## Beyond first order in $D/kT$

**Student:** For high-spin Fe(III) or Mn(II), with $S=5/2$ and isotropic $g$, the Kurland–McGarvey pseudocontact shift goes as $D/T^2$. Why should it be linear in the zero-field splitting $D$?

**Lecturer:** Because a series was cut off. Take an isolated multiplet with axial Hamiltonian $DQ$, where $Q=S_z^2-s/3$ and $s=S(S+1)$, in thermal equilibrium in a weak field. Treat it as a point dipole in an isotropically tumbling molecule. A nucleus at distance $r$ and angle $\theta$ from the axis has

$$\delta_{pc}=\frac{\Delta\chi\,(3\cos^2\theta-1)}{12\pi r^3},\qquad \Delta\chi=\chi_z-\chi_x,$$

with SI susceptibilities per ion, and $\delta_{pc}>0$ when the local field adds to the applied one.

**Student:** Nothing there restricts $D$.

**Lecturer:** Nor does Kubo's linear-response formula. With $\epsilon=D/kT$ and $Z=\sum_m e^{-\epsilon Q_m}$, it gives $\chi_a=\mu_0g^2\mu_B^2K_a/kT$, where

$$K_a=\frac1Z\sum_{m,m'}|\langle m|S_a|m'\rangle|^2\int_0^1 e^{-\epsilon[uQ_m+(1-u)Q_{m'}]}\,du.$$

The assumption enters when we expand this to first order in $\epsilon$. Keep the second order instead. Along $z$ only $m=m'$ contributes, so $K_z$ is the thermal average of $S_z^2$. Unweighted averages over the $2S+1$ states give

$$\overline{Q}=0,\qquad \overline{Q^2}=\frac{X}{45},\qquad \overline{Q^3}=\frac{X(4s-15)}{945},$$

with $X=S(S+1)(2S-1)(2S+3)$. Hence

$$K_z=\frac s3-\frac{X}{45}\epsilon+\frac{X(4s-15)}{1890}\epsilon^2+O(\epsilon^3).$$

**Student:** Then $K_x$ is the thermal average of $S_x^2$, which is $(s-K_z)/2$ by symmetry.

**Lecturer:** Through first order, yes. But $S_x$ connects levels of different energy, and the integral equals

$$\tfrac12\left(e^{-\epsilon Q_m}+e^{-\epsilon Q_{m'}}\right)-\tfrac{\epsilon^2}{12}(Q_m-Q_{m'})^2+O(\epsilon^3).$$

The first piece gives your average. For the second, use $|\langle m+1|S_x|m\rangle|^2=[s-m(m+1)]/4$ and $Q_{m+1}-Q_m=2m+1$, counting each pair twice:

$$\frac{1}{2S+1}\sum_{m=-S}^{S-1}\frac{s-m(m+1)}{2}(2m+1)^2=\frac{X}{15}.$$

So $K_x=(s-K_z)/2-X\epsilon^2/180+O(\epsilon^3)$. Subtracting it from $K_z$,

$$\Delta\chi=-\frac{\mu_0g^2\mu_B^2XD}{30k^2T^2}\left[1-\frac{2(S-1)(S+2)}{21}\frac{D}{kT}+O(\epsilon^2)\right].$$

The prefactor is the Kurland–McGarvey term. The correction adds a $T^{-3}$ term to the shift, and for $S=5/2$ the bracket is $1-9\epsilon/14$. It reduces the magnitude for positive $D$ and increases it for negative $D$.

**Student:** Is that worth keeping at 300 K?

**Lecturer:** Take a model ion with assumed values $g=2$ and $D/hc=10$ cm⁻¹, so that $\epsilon=0.0480$. For a nucleus on the axis at 0.5 nm, the first-order shift is -19.83 ppm. The correction reduces its magnitude by 3.1%, giving -19.22 ppm. With an assumed $D/hc=0.1$ cm⁻¹ instead, the reduction is 0.031%.

**Student:** You have just cut the series one term later. The rest could undo that.

**Lecturer:** Then evaluate $K_z-K_x$ over all six states without expanding. For the larger splitting the shift is -19.16 ppm. All higher orders together amount to 0.31% of the first-order shift, less than a fifth of the correction we derived.

**Student:** Could I detect the correction by comparing nuclei in the same molecule?

**Lecturer:** Not from ratios of their pseudocontact shifts, because $\Delta\chi$ cancels. Vary the temperature, holding $D$ and the geometry fixed. First order predicts a constant $T^2\delta_{pc}$. With the correction, $T^2\delta_{pc}$ plotted against $1/T$ has an initial slope equal to $-9D/14k$ times its intercept, which gives $D$ without knowledge of $r$ or $\theta$.

Compare the two truncated series with the unexpanded six-state result in just such a plot, for $S=5/2$ and $D/hc=10$ cm⁻¹, with $T^2\delta_{pc}$ divided by its constant first-order value. The corrected line is the tangent to the full curve at $1/T=0$ and is still close to it at 300 K. On cooling, the full curve falls below that line, so take the slope from the high-temperature end.

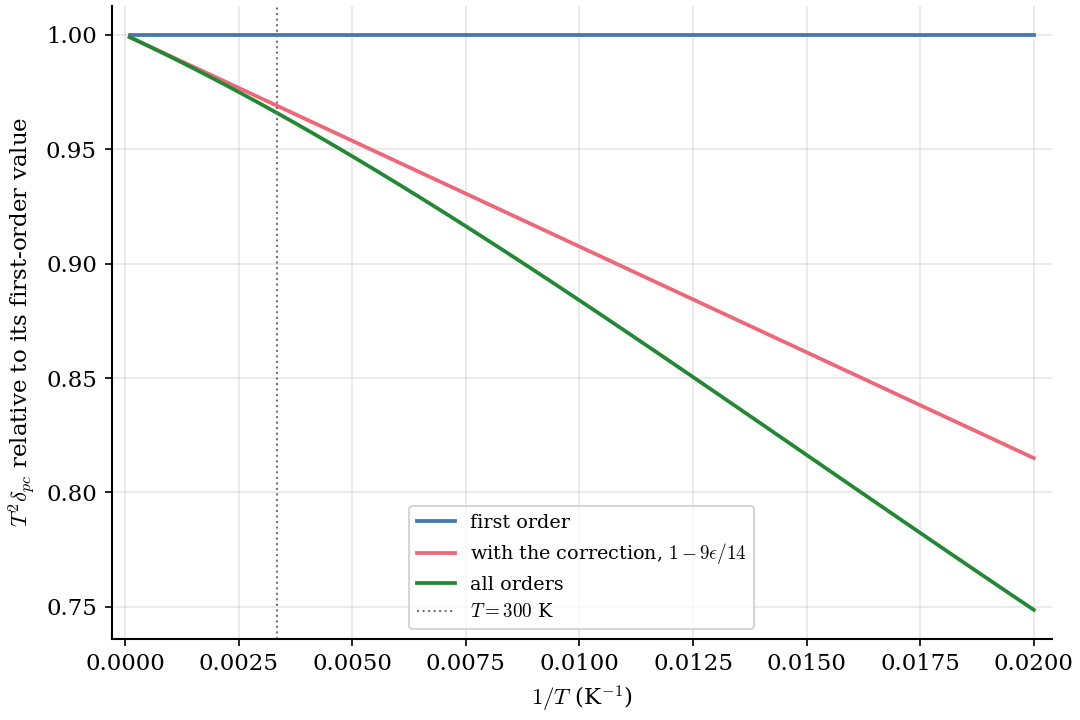

